# Angle response of a residue of finite height

A residue on a flat reflector is excited by the standing wave that the incident and reflected X-rays form above the surface. Its fluorescence depends on the glancing angle $\theta$ through the mean of this wave over the residue's height $H$. With reflectivity $R$, reflection phase $\phi$ and $q=4\pi\sin\theta/\lambda$, the mean excitation is

$$
M(\theta)=1+R+2\sqrt R\,\frac{\sin(qH-\phi)+\sin\phi}{qH}.
$$

This page derives $M$ and finds conditions under which it reduces to the response of a thin surface film or to that of a tall particle.

## Premises and conventions

1. The reflector fills $z<0$ and has a flat surface at $z=0$. Its refractive index is $n=1-\delta+i\beta$, with small $\delta>0$ and $\beta\ge 0$. The time factor is $e^{-i\omega t}$.
2. The incident beam is a monochromatic plane wave of unit amplitude, with its electric field parallel to the surface. Its amplitude at the residue is the same at every angle.
3. The residue neither absorbs, refracts nor scatters the wave appreciably. The field inside it is therefore taken as the field above the bare reflector.
4. The residue has the same horizontal cross-section at every height from $0$ to $H$, and the detected atoms are spread uniformly in it.
5. Each atom's fluorescence rate is proportional to the local intensity $|E|^2$. The emitted radiation reaches the detector with the same probability from every height and at every $\theta$.

By premises 4 and 5, the signal of a fixed number of atoms is proportional to

$$
M=\frac1H\int_0^H |E(z)|^2\,dz .
$$

The intensity is measured in units of the incident intensity, so $M=1$ without a reflected wave.

## Step 1: the reflected amplitude

Let $k=2\pi/\lambda$ and $k_z=k\sin\theta$. All waves share the factor $e^{ikx\cos\theta}$, because the boundary conditions must hold at every $x$. This factor has modulus 1 and is left out below. The fields are

$$
E(z)=e^{-ik_zz}+r\,e^{ik_zz}\quad(z>0),\qquad
E(z)=t\,e^{-ik_z'z}\quad(z<0),
$$

where the wave equation in the reflector gives

$$
k_z'=k\sqrt{n^2-\cos^2\theta}=a+ib,\qquad a,b\ge0 .
$$

The sign $b\ge0$ prevents the field from growing into the reflector. For a nonmagnetic reflector and this polarisation, $E$ and $dE/dz$ are continuous at $z=0$:

$$
1+r=t,\qquad k_z(1-r)=k_z't .
$$

Eliminating $t$ gives

$$
r=\frac{k_z-k_z'}{k_z+k_z'} .
$$

We write $r=\sqrt R\,e^{-i\phi}$. The minus sign is a convention, and it fixes the sign of $\phi$ in all that follows. Multiplying numerator and denominator by the conjugate of the denominator gives

$$
r=\frac{k_z^2-a^2-b^2-2ik_zb}{|k_z+k_z'|^2}.
$$

The imaginary part is not positive, so $\phi$ can be chosen between $0$ and $\pi$.

## Step 2: the standing wave

Since $q=2k_z$, the intensity above the surface is

$$
\begin{aligned}
|E(z)|^2&=\left|e^{-iqz/2}+\sqrt R\,e^{-i\phi}e^{iqz/2}\right|^2\\
&=1+R+\sqrt R\left[e^{i(qz-\phi)}+e^{-i(qz-\phi)}\right]\\
&=1+R+2\sqrt R\cos(qz-\phi).
\end{aligned}
$$

Its vertical period is $2\pi/q=\lambda/(2\sin\theta)$.

## Step 3: the mean over the height

The constant part $1+R$ is unchanged by averaging. The oscillating part gives

$$
\frac1H\int_0^H\cos(qz-\phi)\,dz
=\frac{\sin(qH-\phi)-\sin(-\phi)}{qH}
=\frac{\sin(qH-\phi)+\sin\phi}{qH}.
$$

Multiplication by $2\sqrt R$ and addition of $1+R$ yield the stated $M$.

The sum of sines can be turned into a product:

$$
M=1+R+2\sqrt R\;\frac{\sin(qH/2)}{qH/2}\;\cos\!\left(\frac{qH}{2}-\phi\right).
$$

The cosine is the standing-wave term at mid-height, and the factor before it describes the averaging. When $H$ is a whole number of periods, $qH=2\pi m$ with $m=1,2,\dots$, this factor vanishes and $M=1+R$ for any phase.

## Step 4: the particle response

The two sines in $M$ add up to at most 2 in magnitude, so

$$
|M-(1+R)|\le\frac{4\sqrt R}{qH}.
$$

Because $2\sqrt R\le1+R$, the relative deviation obeys

$$
\frac{|M-(1+R)|}{1+R}\le\frac{2}{qH}.
$$

Hence $qH\gg1$ is sufficient for the particle response $M\simeq1+R$.

## Step 5: the film response and its condition

At fixed $\theta$, letting $H\to0$ gives the intensity at the surface:

$$
M\to F=1+R+2\sqrt R\cos\phi=|1+r|^2 .
$$

How small $H$ must be depends on how fast the field changes near the surface. From Step 1, $(1-r)/(1+r)=k_z'/k_z$. Splitting the exponentials into cosines and sines then gives

$$
E(z)=(1+r)\left[\cos k_zz-i\,\frac{k_z'}{k_z}\sin k_zz\right].
$$

For $qH\ll1$ we have $k_zz\ll1$ throughout the residue. The cosine tends to 1 and $\sin(k_zz)/k_z$ tends to $z$, so

$$
|E(z)|^2\simeq F\,|1-ik_z'z|^2
=F\left[(1+bz)^2+a^2z^2\right].
$$

Averaging from $0$ to $H$ gives

$$
M\simeq F\left[1+bH+\frac{|k_z'|^2H^2}{3}\right]\qquad(qH\ll1).
$$

The film response therefore follows when both $qH\ll1$ and $|k_z'|H\ll1$.

The second condition matters below the critical angle. For $\beta=0$ this angle satisfies $\sin^2\theta_c=1-n^2$. Below it, $k_z'=ib$ with

$$
b^2=k^2(\sin^2\theta_c-\sin^2\theta).
$$

With $q_c=2k\sin\theta_c$ this becomes

$$
\left(\frac{qH}{2}\right)^2+(bH)^2=\left(\frac{q_cH}{2}\right)^2 .
$$

Both conditions hold together when $q_cH\ll1$. Lowering the angle at fixed height reduces $qH$, but it does not reduce $q_cH$. Both $M$ and $F$ then go to zero, while their ratio tends to

$$
\frac MF\to1+\frac{q_cH}{2}+\frac{(q_cH)^2}{12}\qquad(\theta\to0,\ \beta=0).
$$

As $\theta\to0$, the residue's signal thus exceeds that of a film with the same number of atoms by this factor, although both signals vanish.

## Numerical illustration: a Cu-bearing island on Ge

Consider a model Cu-bearing island of height 30 nm on a model Ge reflector at a photon energy of 11 keV. The optical constants of the reflector are assumed: $\delta$ = 7 × 10⁻⁶ and $\beta$ = 10⁻⁷. The island obeys premises 3 to 5, so the results belong to this model.

The wavelength $\lambda=hc/E_{\rm ph}$, with $E_{\rm ph}$ the photon energy, is 0.113 nm. The critical angle, calculated with $\beta=0$, is 3.74 mrad, and $q_cH$ = 12.5. The table uses the full complex $k_z'$, including $\beta$.

| $\theta$ (mrad) | $qH$ | $R$ | $\phi$ (rad) | film $F$ | particle $1+R$ | island $M$ |
|---|---|---|---|---|---|---|
| 0.2 | 0.669 | 0.998 | 3.03 | 0.0114 | 2.00 | 0.225 |
| 1 | 3.34 | 0.992 | 2.60 | 0.285 | 1.99 | 2.70 |
| 3 | 10.0 | 0.962 | 1.28 | 2.52 | 1.96 | 2.27 |

At 0.2 mrad, $qH$ is below 1, yet the island's excitation is 19.7 times the film value. The small-angle formula of Step 5, evaluated with the complex $k_z'$ at $\theta\to0$, gives a limiting ratio of 20.3. At 1 mrad the island exceeds both limiting responses, because its mean includes a strong part of the standing wave. At 3 mrad its excitation lies between the particle and film values.

Step 5 is illustrated by plotting the island's excitation $M$ against the glancing angle, together with the film response $F$ and the particle response $1+R$, for $H$ = 30 nm, a photon energy of 11 keV, $\delta$ = 7 × 10⁻⁶ and $\beta$ = 10⁻⁷. Towards zero angle both $M$ and $F$ vanish, but $M$ rises much faster and passes above the particle curve well below the critical angle. Near the critical angle the film response peaks, while $M$ stays close to $1+R$.

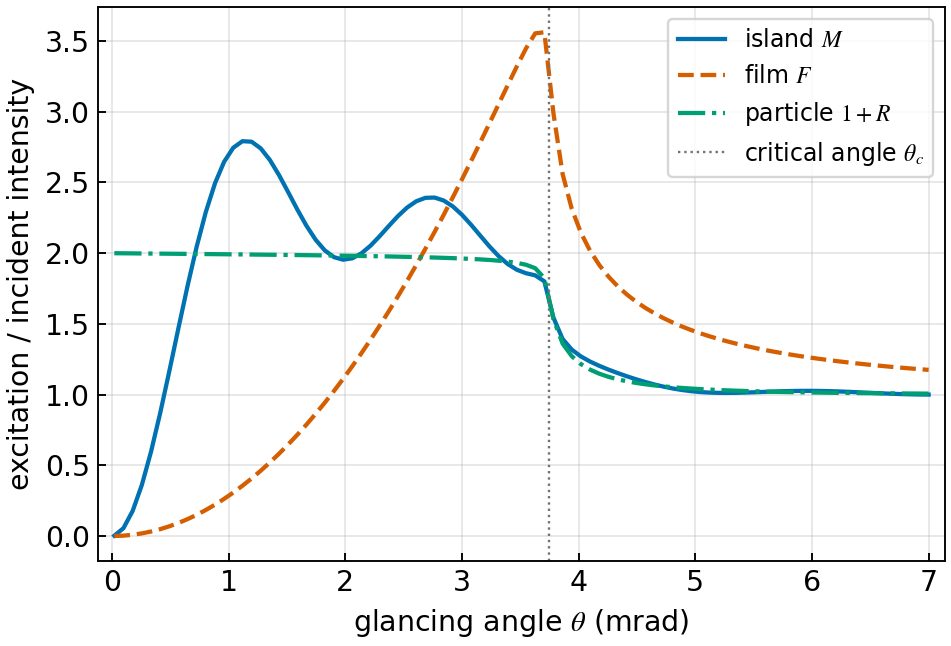

